Dear colleague,

An oxide film on a metal thickens when ions hop through it, and a fixed voltage drives those hops less and less strongly as the film grows. The seven problems below turn this into a rate law, integrate it, and apply it to aluminium oxidising in air at 300 K.

**Conventions.** The film has thickness $x$. The voltage $V>0$ is the potential at the metal side minus that at the outer surface. The film holds no space charge, so the field $E=V/x$ is uniform and points outward. The mobile ions are cations of charge $+ze$, with $e>0$, and $i$ is their current density, counted positive outward. No oxide dissolves, and every ion that crosses the film builds oxide. Finally, $F=N_{\rm A}e$ and $R=N_{\rm A}k$.

## Problem 1. What current does a field drive?

Planes parallel to the surface are spaced by twice the distance $a$, and each holds $N$ mobile cations per unit area. Midway between neighbouring planes stands a barrier of height $W$. An ion attempts the jump $\nu$ times per second in each direction. Find $i(E)$ and its high-field form.

**Solution.** Between its plane and the barrier top an ion travels the activation distance $a$, over which the field does the work $zeaE$. The barrier is therefore $W-zeaE$ for an outward jump and $W+zeaE$ for an inward one. I take the top to stay midway and the outward barrier to stay positive. With a Boltzmann factor for each direction,

$$i=zeN\nu\left[e^{-(W-zeaE)/kT}-e^{-(W+zeaE)/kT}\right]=A\left(e^{BE}-e^{-BE}\right),$$

$$A=zeN\nu\,e^{-W/kT},\qquad B=\frac{zea}{kT}=\frac{zaF}{RT}.$$

Dividing by $Ae^{BE}$ gives $i/(Ae^{BE})=1-e^{-2BE}$. The inward jumps thus remove the fraction $e^{-2BE}$ of the outward current. For $BE\gg1$ we may drop them:

$$i=A\,e^{BV/x}.$$

Note that $a$ is half the plane spacing. Putting the full spacing in its place would double $B$.

For the numbers, take a model film of composition Al₂O₃ in which Al³⁺ moves, so $z=$ 3. Its hopping parameters are assumed: $a=$ 0.15 nm, $N=$ 10¹⁵ cm⁻², $\nu=$ 10¹² s⁻¹ and $W=$ 1.6 eV. They give $B=$ 17.4 nm/V and $A=$ 6.35 × 10⁻¹⁵ A/m².

## Problem 2. What happens at constant current?

You pass a constant current density $i\gg A$ through the film in an anodising cell. Let the oxide have molar mass $M$ and density $\rho$, and let $n$ electrons leave the metal per formula unit of oxide. Find the field and the rate at which the film voltage rises.

**Solution.** Inverting the high-field law gives

$$E=\frac{V}{x}=\frac1B\ln\frac iA .$$

The thickness does not appear on the right, so constant current means constant field. The charge passed per unit area and time forms $i/(nF)$ moles of oxide, each of volume $M/\rho$. Hence

$$\frac{dx}{dt}=\frac{iM}{nF\rho}.$$

Since $V=Ex$ with $E$ constant,

$$\frac{dV}{dt}=\frac1B\,\ln\!\left(\frac iA\right)\frac{iM}{nF\rho}.$$

One unit of Al₂O₃ contains two Al³⁺ ions, so $n=$ 6. Atomic masses of 26.98 amu for Al and 16.00 amu for O give $M=$ 102 g/mol. I assume a film density of 3.0 g/cm³. At $i=$ 1 mA/cm² the model film then carries a field of 2.01 V/nm, thickens by 0.587 nm/s, and its voltage climbs by 1.18 V/s.

The field lowers the outward barrier by 0.905 eV. This is less than $W$, as Problem 1 requires.

## Problem 3. Who supplies the voltage in air?

In air there is no power supply. Suppose that electrons cross the thin film readily and settle on oxygen at its outer surface. Before any transfer, the metal's Fermi level lies $\phi$ below the vacuum level, and the oxygen acceptor level lies $\chi>\phi$ below the same vacuum level. Find the voltage, and write the growth law.

**Solution.** The acceptor level is the lower one, so electrons move from metal to oxygen. They leave the metal side positive and the outer surface negative. This raises the electron energy at the outer surface by $eV$ relative to the metal. The model lets transfer stop when the acceptor level has risen to the Fermi level, $-\chi+eV=-\phi$, which gives the Mott potential

$$V=\frac{\chi-\phi}{e}.$$

No thickness enters. As long as acceptors remain available and electrons keep up, $V$ stays constant while the film grows. Its sign drives cations outward.

Now insert the high-field current into the growth rate of Problem 2:

$$\frac{dx}{dt}=u\,e^{x_1/x},\qquad x_1=BV,\qquad u=\frac{AM}{nF\rho}.$$

For $\phi$ I use the compiled work function of the cube face of an Al crystal, 4.31 eV (Richard Tran, 2019). The acceptor depth $\chi=$ 5.9 eV is assumed, as is the absence of any interface dipole that would shift the levels. The model then has

- a Mott potential $V=$ 1.59 V,
- a length $x_1=$ 27.7 nm,
- a prefactor $u=$ 3.73 × 10⁻¹⁶ nm/s.

## Problem 4. How does thickness depend on time?

The film has thickness $x_0$ at $t=0$. Integrate the growth law at constant $V$ and simplify the result for $x\ll x_1$.

**Solution.** Separating variables gives $u\,dt=e^{-x_1/x}dx$. Define the constant

$$\tau=\frac1u\int_0^{x_0}e^{-x_1/s}\,ds .$$

It moves the lower limit of the integral to zero:

$$t+\tau=\frac1u\int_0^{x}e^{-x_1/s}\,ds .$$

This is bookkeeping. The hopping law itself is used for thicknesses from $x_0$ upward.

Write $y=x_1/x$ and substitute $s=x/(1+w/y)$. Then $x_1/s=y+w$, and $w$ runs from infinity down to zero as $s$ runs from zero to $x$. With $ds=-(x/y)(1+w/y)^{-2}dw$ and $x/y=x^2/x_1$,

$$t+\tau=\frac{x^2}{u\,x_1}\,e^{-x_1/x}\,G(y),\qquad G(y)=\int_0^\infty\frac{e^{-w}\,dw}{(1+w/y)^2}.$$

In terms of the exponential integral $E_2(y)=\int_1^\infty e^{-yv}v^{-2}dv$, the substitution $v=1+w/y$ shows that $G(y)=y\,e^{y}E_2(y)$. The same result therefore reads $t+\tau=(x/u)\,E_2(x_1/x)$.

For $w>0$ the factor $(1+w/y)^{-2}$ lies between $1-2w/y$ and $1$. Since $\int_0^\infty we^{-w}dw=1$,

$$1-\frac{2x}{x_1}<G<1 .$$

For $x\ll x_1$ we may set $G=1$. Taking the logarithm then gives

$$\boxed{\;\frac{x_1}{x}=-\ln\!\left[\frac{(t+\tau)\,u\,x_1}{x^2}\right]\;}$$

If the slowly varying $x^2$ inside the logarithm is frozen at a reference value, this becomes the inverse logarithmic law $1/x=C-(1/x_1)\ln(t+\tau)$, with $C$ a constant.

## Problem 5. Can we solve for $x$, and what slope will you plot?

The boxed law contains $x$ on both sides. Solve it for $x$, and find the local slope of $1/x$ against $\ln(t+\tau)$ without freezing $x^2$.

**Solution.** In terms of $y=x_1/x$ the law is

$$y^2e^{y}=\frac{x_1}{u(t+\tau)} .$$

Take the positive square root and halve both sides:

$$\frac y2\,e^{y/2}=\frac12\sqrt{\frac{x_1}{u(t+\tau)}} .$$

The Lambert function $\Lambda(q)$ is the positive solution of $\Lambda e^{\Lambda}=q$ for $q>0$. Hence

$$x=\frac{x_1}{2\,\Lambda\!\left(\tfrac12\sqrt{x_1/[u(t+\tau)]}\right)} .$$

For the slope, take the logarithm of the first equation, $y+2\ln y=\ln(x_1/u)-\ln(t+\tau)$, and differentiate:

$$\left(1+\frac2y\right)\frac{dy}{d\ln(t+\tau)}=-1 .$$

Dividing by $x_1$ and using $y=x_1/x$,

$$\frac{d(1/x)}{d\ln(t+\tau)}=-\frac{1}{x_1+2x} .$$

The inverse slope of your plot is thus $x_1+2x$ in magnitude, not $x_1$. The extra $2x$ comes from the $x^2$ that the simple law freezes.

The same result gives $dx/d\ln(t+\tau)=x^2/(x_1+2x)$, which increases with $x$. Equal factors in time therefore add larger and larger steps of thickness, although $dx/dt=u\,e^{x_1/x}$ falls as the film grows.

## Problem 6. How thick is the film on aluminium in air?

Apply the law to the model of Problems 1 to 3 at 300 K. Start from an assumed film of $x_0=$ 0.6 nm. Find the thickness after three exposure times, and check the approximations.

**Solution.** First check the start. At $x_0$ the Mott field lowers the outward barrier by $zeaV/x_0=$ 1.19 eV. This is below $W$, and the lowering shrinks as the film thickens, so the barrier remains positive throughout.

Next, $\tau=(x_0/u)E_2(x_1/x_0)=$ 3.10 × 10⁻⁷ s. This is far shorter than the exposure times below, so the starting thickness has practically no influence on them.

The table compares the Lambert formula with a numerical solution of $t+\tau=(x/u)E_2(x_1/x)$. The rate in the last column is $u\,e^{x_1/x}$ at the thickness from the full integral.

| $t$ (s) | $x$, Lambert formula (nm) | $x$, full integral (nm) | $dx/dt$ (nm/s) |
|---|---|---|---|
| 100 | 1.003 | 1.005 | 3.41 × 10⁻⁴ |
| 10⁴ | 1.186 | 1.190 | 4.72 × 10⁻⁶ |
| 10⁶ | 1.447 | 1.454 | 6.94 × 10⁻⁸ |

The formula gives the smaller thickness in each row. The reason is that $G<1$: the full integral reaches a given thickness sooner, and so stands at a larger thickness at a given time. In the last row the difference is 0.45 percent.

Two conditions remain. The ratio $x/x_1$ is largest in the last row, where it equals 0.0525, so $x\ll x_1$ holds. The neglected inward jumps amount there to a fraction $e^{-2x_1/x}=$ 2.9 × 10⁻¹⁷ of the outward ones.

The thickness gained from the second to the third time exceeds that gained from the first to the second, although both intervals span the same factor in time. This is the growing step of Problem 5. These thicknesses belong to the model with its assumed parameters.

Freezing $x^2$ in the boxed law of Problem 4 gives the inverse logarithmic law, plotted here with $x^2=x_0^2$ beside the full integral for the model film at 300 K with $x_0=$ 0.6 nm. On the logarithmic time axis both curves bend upward, which is the growing step of Problem 5. The frozen law runs above the full integral, and the gap widens with time.

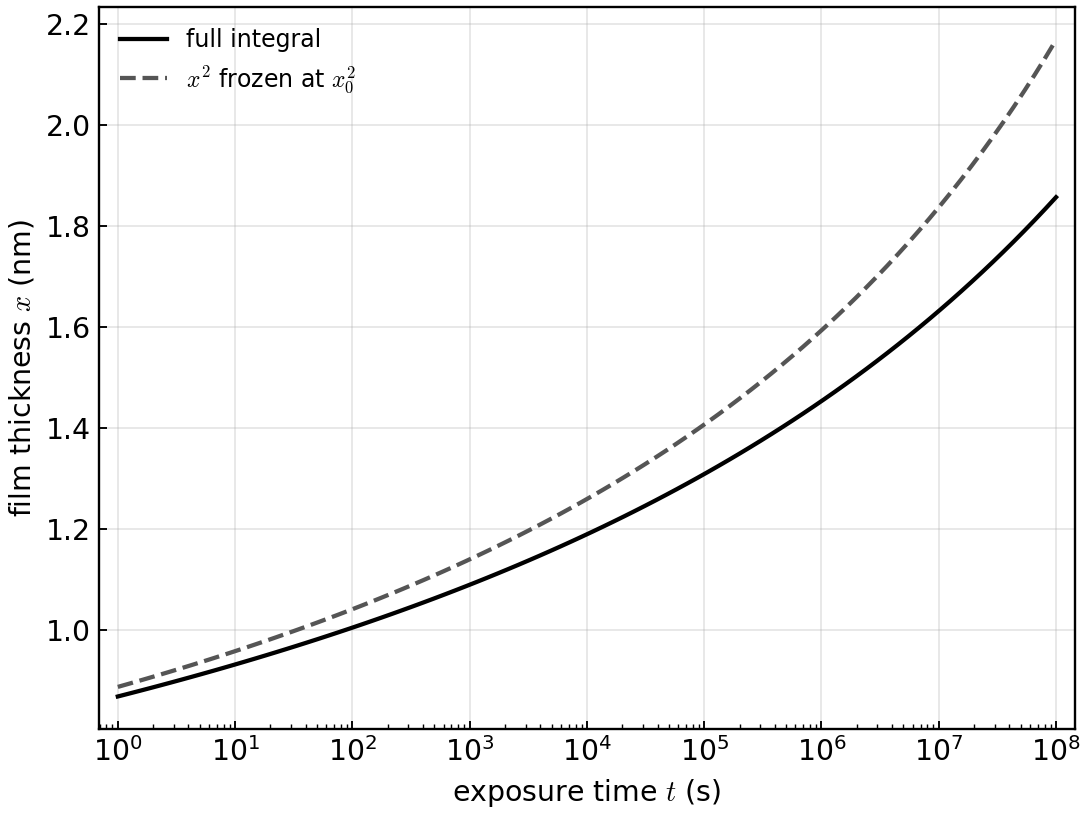

## Problem 7. Can you read the Mott potential from two thicknesses?

You measure $x_a$ at time $t_a$ and a larger $x_b$ at $t_b$, with both times much longer than $\tau$. Find $V$ without knowing $u$, and test the method on the first and last rows of the table.

**Solution.** Write the boxed law as $t+\tau=(x^2/ux_1)\,e^{-x_1/x}$ for both readings and divide. The explicit prefactor $u$ cancels:

$$\frac{t_b+\tau}{t_a+\tau}=\frac{x_b^2}{x_a^2}\,\exp\!\left(\frac{x_1}{x_a}-\frac{x_1}{x_b}\right).$$

The constant $\tau$ still contains $u$, but for $t_a,t_b\gg\tau$ it can be dropped. Taking the logarithm and using $x_1=BV$,

$$V=\frac1B\;\frac{\ln\dfrac{t_b}{t_a}-2\ln\dfrac{x_b}{x_a}}{\dfrac1{x_a}-\dfrac1{x_b}} .$$

Now treat the full-integral thicknesses at 100 s and 10⁶ s, both far longer than $\tau$, as your readings. A straight line through $1/x$ against $\ln t$, read with the frozen-$x^2$ law, omits the term $2\ln(x_b/x_a)$. It returns 1.723 V, which is 8.4 percent above the 1.590 V put into the model. The two-point formula returns 1.585 V.

The small remaining deficit comes from setting $G=1$. Kept in full, $G$ would add $\ln[G(x_1/x_a)/G(x_1/x_b)]$ to the numerator. This term is positive, because $G$ increases with $x_1/x$ and the thinner film has the larger ratio.

Your two thicknesses thus fix the product $x_1=BV$. Turning it into a voltage requires $B$, and with it the charge $z$ and the activation distance $a$: an $a$ taken too small by some factor makes $V$ too large by the same factor.